# Condensation temperature of ammonium chloride in the exhaust: limits and scaling

## Premises and threshold

I write the reaction as $\mathrm{NH_4Cl(s)\rightleftharpoons NH_3+HCl}$, with standard molar enthalpy $H>0$ and entropy $S>0$ at $p^\circ$ = 1 bar. I take ideal gases, a pure solid of unit activity and no nucleation barrier, and I hold $H$ and $S$ constant until the last section.

The exhaust carries ammonia at $a$ = 0.02 bar and hydrogen chloride at $b$ = 0.001 bar. I assume $H$ = 180 kJ/mol, $S$ = 280 J/(mol K) and a total pressure $P$ = 0.1 bar, made up by inert carrier. All numerical results belong to this model salt.

With the gas constant $R$, I define

$$Q=\frac{ab}{p^{\circ2}},\qquad \ln K=\frac SR-\frac{H}{RT}.$$

Depositing one mole changes the Gibbs energy by $-RT\ln(Q/K)$. Since $K$ falls on cooling, solid first forms where $K=Q$:

$$T_c=\frac{H}{S-R\ln\left(ab/p^{\circ2}\right)}.$$

Walls in contact with this gas must stay hotter than $T_c$ = 486.5 K to remain free of deposit.

## Dimensional analysis

The seven quantities $T_c,H,S,R,a,b,p^\circ$ involve three independent dimensions: temperature, molar energy and pressure. They form four groups, which equilibrium ties together as

$$\frac{H}{RT_c}=\frac SR-\ln\frac{a}{p^\circ}-\ln\frac{b}{p^\circ}\equiv\Lambda .$$

Replacing $p^\circ$ by $kp^\circ$ lowers both $S/R$ and $\ln Q$ by $2\ln k$, so $\Lambda$ is independent of the standard pressure. I therefore measure regimes against $\Lambda$, here 44.5. Differentiation gives

$$\frac{dT_c}{T_c}=\frac{dH}{H}-\frac{dS}{R\Lambda}+\frac{d\ln Q}{\Lambda}.$$

A one percent change in $H$ moves the threshold by 4.9 K. The temperature scale per unit of $\ln Q$ is $\delta=T_c/\Lambda$ = 10.9 K.

## Pressure and dilution

Multiplying $Q$ by $f$ moves the threshold to

$$T_c'=\frac{T_c}{1-w},\qquad w=\frac{\ln f}{\Lambda}.$$

The two regimes are

$$T_c'\simeq T_c\,(1+w+w^2)\quad(|w|\ll1),$$

$$T_c'\simeq\frac{H}{R|\ln f|}\left(1-\frac{\Lambda}{|\ln f|}\right)\quad(w\ll-1).$$

At extreme dilution the entropy drops out of the leading term. The crossover, $w=-1$, halves the threshold and requires $f$ = 4.7 × 10⁻²⁰. For $w\ge1$ no threshold exists, because $K<e^{S/R}$ at every finite temperature.

A tenfold cut in HCl gives 462.6 K. A tenfold cut in total pressure at fixed composition means $f=1/100$ and gives 440.9 K, against 441.4 K from the small-$w$ series.

The exact threshold $T_c/(1-w)$ is compared in the figure with the small-$w$ series and with the tangent $T_c+\delta\ln f$, as $f$ varies at fixed $H$ = 180 kJ/mol and $S$ = 280 J/(mol K). Near $f=1$ the threshold moves by about 25 K per decade, and each further decade of dilution lowers it by less than the one before. The series follows it closely down to the tenfold cut in total pressure, but at stronger dilution it lies increasingly too high, while the tangent lies too low.

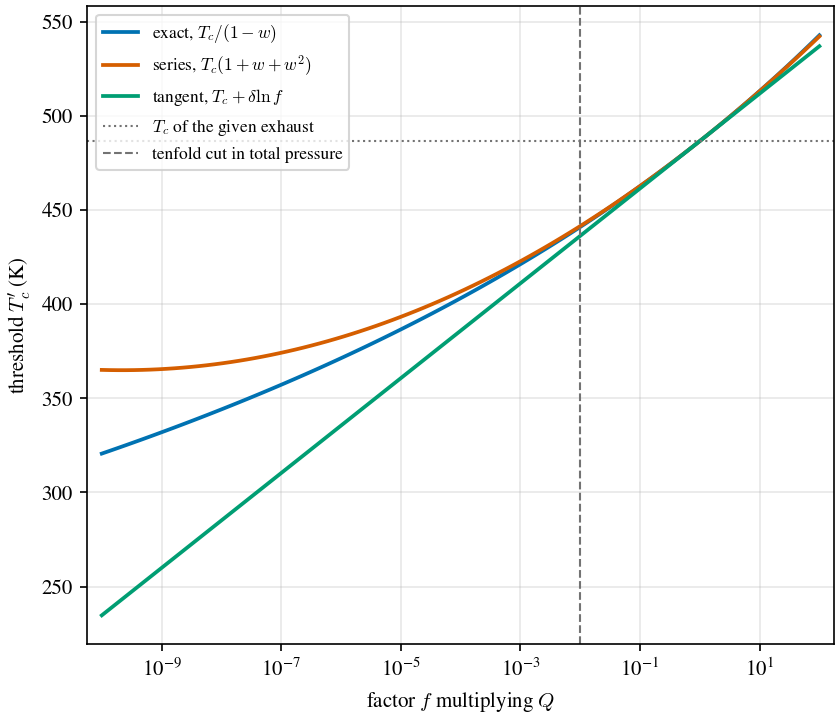

## Wall temperature

At wall temperature $T$ and undercooling $\Delta=T_c-T$, the logarithmic supersaturation of the incoming gas is

$$u=\ln\frac QK=\Lambda\left(\frac{T_c}{T}-1\right)\simeq\frac\Delta\delta\left(1+\frac{\Delta}{T_c}\right),$$

where the last form needs $|\Delta|\ll T_c$. I place the crossover from weak to strong supersaturation at $u=1$, which is $\Delta=T_c/(\Lambda+1)$ = 10.7 K.

A wall held a margin $M$ above $T_c$ stays clean until $Q$ rises by the factor $\exp[\Lambda M/(T_c+M)]$. For $M$ = 20 K this factor is 5.8.

## Depletion and mixing ratio

I now cool the gas at constant $P$ and let it equilibrate, so that a fraction $\phi$ of the HCl deposits. Each formula unit removes two gas molecules. With $r=b/a<1$ and $\varepsilon=2b/P$, here 0.0500 and 0.0200, the balance reads

$$\frac{(1-\phi)(1-r\phi)}{(1-\varepsilon\phi)^2}=e^{-u},\qquad T=\frac{T_c}{1+u/\Lambda}.$$

Expanding the logarithm for small $\phi$ and inverting, I find

$$\phi\simeq\frac um-\frac{1+r^2-2\varepsilon^2}{2m^3}\,u^2,\qquad m=1+r-2\varepsilon .$$

Since $P\ge a+b$, the coefficient obeys $m\ge(1-r)^2/(1+r)>0$, so the deposit grows continuously from zero.

In the limit of abundant carrier, $\varepsilon\to0$, the balance is a quadratic with the solution

$$1-\phi=\frac{1-r}{2r}\left(\sqrt{1+z}-1\right),\qquad z=\frac{4re^{-u}}{(1-r)^2}.$$

Its limits are

$$1-\phi\simeq\frac{e^{-u}}{1-r}\left(1-\frac z4\right)\quad(z\ll1),$$

$$1-\phi\simeq\frac{e^{-u/2}}{\sqrt r}\left(1-\frac1{\sqrt z}\right)\quad(z\gg1).$$

With excess ammonia the remaining HCl thus falls as $e^{-H/RT}$; near stoichiometry both gases deplete together and it falls as $e^{-H/2RT}$. The crossover $z=1$ is reachable at $u\ge0$ if $r\ge3-2\sqrt2$. My mixture starts at $z$ = 0.222 and cooling lowers $z$, so it stays on the excess-ammonia side.

The full balance gives these temperatures:

| Fraction deposited | $u$ | $T$ (K) | $T$ for $\varepsilon\to0$ (K) |
|---|---|---|---|
| 0.5 | 0.698 | 479.0 | 478.8 |
| 0.9 | 2.31 | 462.5 | 462.1 |
| 0.99 | 4.62 | 440.8 | 440.5 |

## Heat capacity

Finally I assume a constant reaction heat capacity $C$ = −20 J/(mol K) and refer $H$ and $S$ to an assumed $T_r$ = 300 K. Kirchhoff's law adds $C(T-T_r)$ to the enthalpy and $C\ln(T/T_r)$ to the entropy. Hence $\ln K$ gains $(C/R)\,g(\tau)$, with

$$g(\tau)=\ln\tau-1+\frac1\tau\ge0,\qquad\tau=\frac T{T_r}.$$

Near the reference temperature $g\simeq\tfrac12(\tau-1)^2-\tfrac23(\tau-1)^3$; far above it $g$ approaches $\ln\tau-1$, with correction $1/\tau$. To first order in $C$ the threshold shifts by

$$\Delta T_c=-\delta\,\frac CR\,g(T_c/T_r).$$

A negative $C$ therefore raises the threshold. The shift reaches the scale $\delta$ at $|C|g/R=1$, and the model has $|C|g/R$ = 0.24. The first-order shift is 2.63 K, against 2.70 K from solving $K=Q$ numerically.